A bridge of molten solder between two round pads, held apart by a fixture, is pulled into shape by surface tension. For equal pads of radius $R$, a fixed liquid volume and no gravity, a cylinder is stable up to a height of $2\pi R$. Approaching that height, one deformation becomes almost free: moving liquid from one half of the joint to the other, so that one end bulges and the other thins.

Anything that favours one half then ends stability early. Gravity drives liquid down, with a strength relative to surface tension given by the Bond number $\mathrm{Bo}=\rho gR^2/\gamma$ (density $\rho$, gravitational acceleration $g$, surface tension $\gamma$). A wider upper pad favours the upper half. Near the limit, a pad difference $q$, as a fraction, counts as a Bond number of $-q/\pi$. The net push is therefore

$$B=\mathrm{Bo}-\frac{q}{\pi}.$$

It vanishes at $q=\pi\,\mathrm{Bo}$, which grows as $R^2$. This is the dark, upward-curving valley.

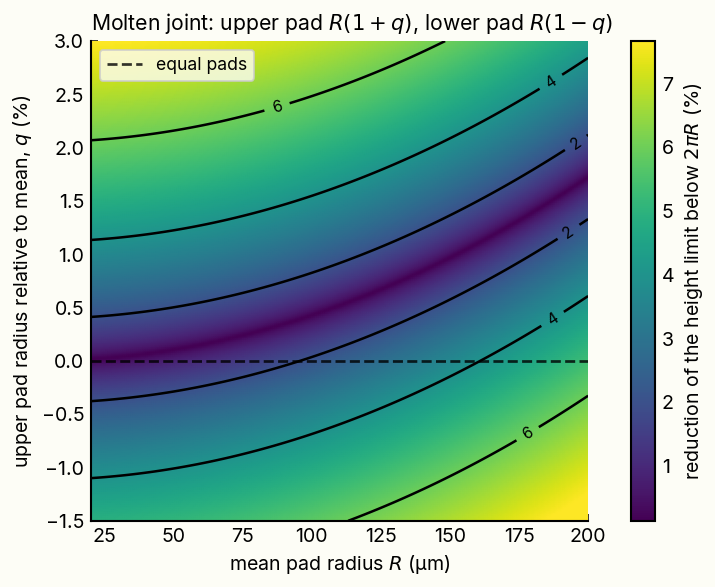

The valley's walls follow from how the joint resists the push. At a fractional distance $x$ below the ideal height, the restoring force rises with deformation, then weakens. Its maximum scales as $x^{3/2}$, so a push $B$ costs a height fraction $x\propto|B|^{2/3}$. Small errors are thus disproportionately expensive. Go straight up from the valley at any radius: the first 2% of height is lost within about 0.4 percentage points of $q$, while the step from contour 2 to contour 4 takes about 0.7.

Now choose pads for the tallest possible joint at $R=150$ µm, where the ideal limit is $2\pi R\approx942$ µm. On the dashed line, equal pads lose a little under 4%, or roughly 35 µm. Move up from there to the darkest point and read $q$: make the upper radius $R(1+q)$ and the lower $R(1-q)$.

The two contours marked 2 set the manufacturing tolerance. They lie about 0.4 percentage points either side of the valley, so to lose no more than 2%, the difference between the two radii must stay within about $2\times0.004\times150\approx1.2$ µm of its target.

For smaller joints, compensation may be unnecessary. Find where the dashed line crosses the lower contour 2. Left of that radius, equal pads keep the loss below 2%. At the crossing itself they have no margin for an upper pad that comes out slightly too small, so design well to the left or enlarge the upper pad.

The map uses rough values for tin-rich solder, 7000 kg/m³ and 0.5 N/m; for another alloy, the valley's $q$ scales as $\rho/\gamma$. It is a leading-order estimate for correctly filled joints with liquid pinned at the pad edges. Volume errors, temperature differences, sideways misalignment and vibration need their own height margin, even in the valley.